\section*{Threshold dose and dose to clear in a resist with a conventional quencher}

A chemically amplified resist film for extreme-ultraviolet (EUV) exposure contains a photoacid generator (PAG) and a base, the quencher. Two doses have to be told apart. The threshold dose $E_{\mathrm{th}}$ is the dose above which free acid exists. The dose to clear $E_{\mathrm{cl}}$ is the lowest dose at which the film dissolves in the developer. This guide works out both for a model film with high PAG and high base loading. Cover the text below each prompt and write down your prediction first.

\subsection*{The model and its conventions}

Concentrations are numbers of molecules per volume. The dose $E$ is the incident energy per area, and each depth of the film responds to it in the same way. The premises are:
\begin{enumerate}
\item The PAG, initially at concentration $G_0$, is converted at a rate per unit dose proportional to what is left, with rate constant $C$. Each converted molecule gives one acid.
\item The quencher is spread uniformly at concentration $Q_0<G_0$. Exposure does not destroy it. It neutralises acid one to one, completely, and before the bake starts.
\item During a bake of length $t$, free acid at concentration $H$ removes the protecting groups of the polymer. The fraction $m$ of groups still protected starts at 1 and obeys
\begin{equation}\label{eq:rate}
\frac{dm}{dt'}=-k\,H\,m ,
\end{equation}
where $t'$ is the time since the bake began and $k$ is a rate constant. The acid acts as a catalyst, is not lost, and does not move, so $H$ is constant during the bake.
\item The film dissolves if $m\le m_c$ and stays if $m>m_c$, with $0<m_c<1$.
\end{enumerate}

The model film has these assumed parameters: $G_0$ = 0.4 nm$^{-3}$, $Q_0$ = 0.2 nm$^{-3}$, $C$ = 0.02 cm$^2$/mJ, $k$ = 0.5 nm$^3$/s and $m_c$ = 0.3. The bake lasts 60 s.

\textbf{Predict.} Which of the symbols $G_0$, $Q_0$, $C$, $k$, $t$, $m_c$ should appear in the dose to clear? Keep your list at hand for the next section.

\subsection*{A wrong attempt}

\textbf{Warning: the argument in this section is wrong, and so is its answer.} Read it as a search for the faulty line.

\textit{Line 1.} By premise 1, the acid produced by a dose $E$ is
\begin{equation}\label{eq:w1}
A(E)=G_0\left[1-e^{-CE}\right].
\end{equation}

\textit{Line 2.} The quencher takes up the first $Q_0$ of this acid, so free acid appears once $A$ exceeds $Q_0$.

\textit{Line 3.} Free acid makes the polymer soluble, so the film clears at the dose where $A$ reaches $Q_0$:
\begin{equation}\label{eq:w3}
A(E_{\mathrm{cl}})=Q_0 \qquad\text{(wrong)}.
\end{equation}

\textit{Line 4.} Solving for the dose gives
\begin{equation}\label{eq:w4}
E_{\mathrm{cl}}=-\frac1C\ln\!\left(1-\frac{Q_0}{G_0}\right)\qquad\text{(wrong)}.
\end{equation}

For the model film the wrong answer is a dose to clear of 34.7 mJ/cm$^2$.

\subsection*{The symptom}

\textbf{Predict.} Put the dose from \eqref{eq:w4} back into the model. What fraction of the groups is still protected after the bake?

At that dose $A=Q_0$, and all the acid is neutralised. Hence $H=0$, the right side of \eqref{eq:rate} vanishes, and $m$ stays at 1 for the whole bake. Since $1>m_c$, premise 4 says that the film stays. The dose that was said to clear the film leaves it as protected as an unexposed film.

\textbf{Predict.} What does \eqref{eq:w4} claim for a resist without any quencher?

With $Q_0=0$ it gives a dose to clear of zero, so an unexposed film would dissolve. But an unexposed film has $m=1$ and stays. This second contradiction needs no numbers.

Now compare \eqref{eq:w4} with your list of symbols. The constants $k$, $t$ and $m_c$ are missing. The answer would be the same for a bake of any length, even for no bake at all, although premise 3 makes deprotection depend on the bake.

\subsection*{The faulty line}

\textbf{Predict.} Which of the four lines fails?

Lines 1 and 2 follow from the premises. Line 4 is correct algebra applied to \eqref{eq:w3}. The fault is in line 3, which replaces the condition for dissolution, $m\le m_c$, by the condition for the onset of free acid, $A=Q_0$. The formula in \eqref{eq:w4} is a correct result with the wrong name on its left side: it is the threshold dose.

\subsection*{The mended derivation}

\textbf{Step 1: acid yield.} Let $G$ be the PAG concentration left after dose $E$. Premise 1 reads $dG/dE=-CG$, so $G=G_0e^{-CE}$. The acid produced is $A=G_0-G$, which gives \eqref{eq:w1}. It also obeys
\begin{equation}\label{eq:dA}
\frac{dA}{dE}=C\,(G_0-A).
\end{equation}

\textbf{Step 2: neutralisation.} If $A\le Q_0$, base in the amount $Q_0-A$ is left and there is no free acid. If $A>Q_0$, the base is used up. Therefore
\begin{equation}\label{eq:H}
H(E)=
\begin{cases}
0, & A(E)\le Q_0,\\
G_0\left[1-e^{-CE}\right]-Q_0, & A(E)>Q_0.
\end{cases}
\end{equation}
Because $A$ rises steadily with dose, the two cases meet at one dose, where $e^{-CE}=1-Q_0/G_0$:
\begin{equation}\label{eq:Eth}
E_{\mathrm{th}}=-\frac1C\ln\!\left(1-\frac{Q_0}{G_0}\right).
\end{equation}
Free acid is zero at $E_{\mathrm{th}}$ and positive at every larger dose.

\textbf{Predict.} What becomes of \eqref{eq:Eth} when the base loading is light, $Q_0/G_0\to0$?

For $0<q<1$ the series $-\ln(1-q)=q+q^2/2+q^3/3+\cdots$ holds. With $q=Q_0/G_0$ its first term gives
\begin{equation}\label{eq:light}
E_{\mathrm{th}}\to\frac{Q_0}{C\,G_0}.
\end{equation}
The later terms are all positive, so this linear form lies below $E_{\mathrm{th}}$ for any nonzero base loading. For the model film it gives 25 mJ/cm$^2$, against 34.7 mJ/cm$^2$ from \eqref{eq:Eth}. The heavily loaded film therefore calls for the logarithm.

\textbf{Step 3: deprotection.} With $H$ constant, \eqref{eq:rate} integrates over the bake to
\begin{equation}\label{eq:m}
m=e^{-kHt}.
\end{equation}

\textbf{Predict.} How much free acid does the film need in order to dissolve?

Setting $m=m_c$ in \eqref{eq:m} gives the critical free acid
\begin{equation}\label{eq:Hc}
H_c=\frac{1}{kt}\ln\frac1{m_c}.
\end{equation}
It is positive, since $m_c<1$. For the model film it is 0.0401 nm$^{-3}$.

\textbf{Step 4: dose to clear.} The acid produced must cover both demands, $Q_0$ for the base and $H_c$ for deprotection. The condition that replaces \eqref{eq:w3} is
\begin{equation}\label{eq:cond}
A(E_{\mathrm{cl}})=Q_0+H_c .
\end{equation}
Inserting \eqref{eq:w1} and solving for the dose gives
\begin{equation}\label{eq:Ecl}
E_{\mathrm{cl}}=-\frac1C\ln\!\left(1-\frac{Q_0+H_c}{G_0}\right),
\qquad Q_0+H_c<G_0 .
\end{equation}

All six symbols now appear, three of them through $H_c$. The symptoms are gone as well. At $E_{\mathrm{cl}}$ the bake leaves $m=m_c$, and a film without quencher needs a positive dose.

\textbf{Predict.} What happens if $Q_0<G_0$ but $Q_0+H_c\ge G_0$?

The threshold dose is still finite, yet no finite dose clears the film, because $A$ stays below $G_0$. In the model film this happens for base loadings from 0.360 nm$^{-3}$ up to $G_0$. In that range the wrong formula promises a clearing dose that does not exist.

\subsection*{The size of the error}

Subtracting \eqref{eq:Eth} from \eqref{eq:Ecl} gives the dose that the wrong attempt leaves out:
\begin{equation}\label{eq:gap}
E_{\mathrm{cl}}-E_{\mathrm{th}}
=\frac1C\ln\frac{G_0-Q_0}{G_0-Q_0-H_c}.
\end{equation}
The same expression follows when \eqref{eq:dA} is integrated from $A=Q_0$ to $A=Q_0+H_c$. The gap is positive because $H_c$ is positive, so the wrong answer is too low whenever the film can be cleared.

The plot below shows both doses against the base loading $Q_0$, with $G_0$ = 0.4 nm$^{-3}$, $C$ = 0.02 cm$^2$/mJ, $k$ = 0.5 nm$^3$/s, $t$ = 60 s and $m_c$ = 0.3 held fixed. Without base the threshold dose is zero, but the dose to clear is already positive. Both doses rise with base loading, and the gap between them widens.

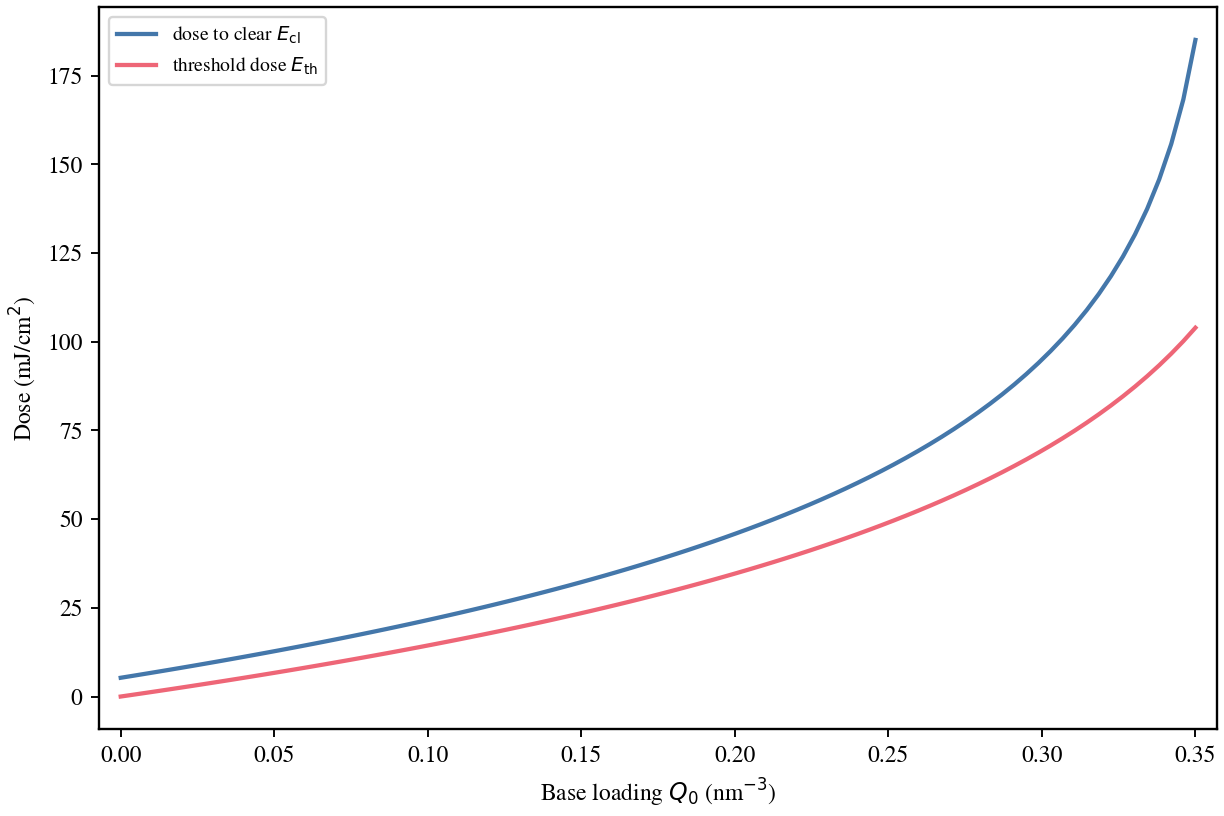

For the model film, \eqref{eq:Ecl} gives $E_{\mathrm{cl}}$ = 45.9 mJ/cm$^2$. The wrong attempt gave 34.7 mJ/cm$^2$. The missing dose is 11.2 mJ/cm$^2$, or 24.4\% of the correct dose to clear.

\textbf{Predict.} Suppose the film is exposed halfway between the two doses. Free acid is now present. Does the film dissolve?

\begin{center}
\begin{tabular}{lcccc}
\hline
Exposure & $E$ (mJ/cm$^2$) & $H$ (nm$^{-3}$) & $m$ & Film \\
\hline
threshold & 34.7 & 0 & 1 & stays \\
halfway & 40.3 & 0.0212 & 0.530 & stays \\
dose to clear & 45.9 & 0.0401 & 0.300 & dissolves \\
\hline
\end{tabular}
\end{center}

The middle row separates the two ideas that line 3 merged. The film holds free acid and has lost some protecting groups, but $m$ is still above $m_c$.

\subsection*{Two checks of your understanding}

\textbf{Check 1.} The bake time is doubled and everything else is kept. Predict how each dose moves.

\textit{Answer.} The threshold dose \eqref{eq:Eth} does not contain $t$ and stays put. The critical free acid \eqref{eq:Hc} is halved, so the dose to clear falls, to 39.9 mJ/cm$^2$. As $kt\to\infty$, $H_c\to0$ and $E_{\mathrm{cl}}\to E_{\mathrm{th}}$. For any finite bake the two doses differ.

\textbf{Check 2.} A second film has half the PAG and half the base, with $C$, $k$, $t$ and $m_c$ unchanged. Predict which of the two doses can tell the films apart.

\textit{Answer.} The ratio $Q_0/G_0$ is unchanged, so both films have the same threshold dose. The critical free acid $H_c$ is also unchanged, but the surplus $G_0-Q_0$ that must supply it is halved. By \eqref{eq:gap} the gap grows, and the dose to clear of the second film is 60.3 mJ/cm$^2$ instead of 45.9 mJ/cm$^2$. High loading of both components at a fixed ratio thus narrows the gap without moving the threshold. The wrong formula assigns the two films the same dose to clear and misses this difference entirely.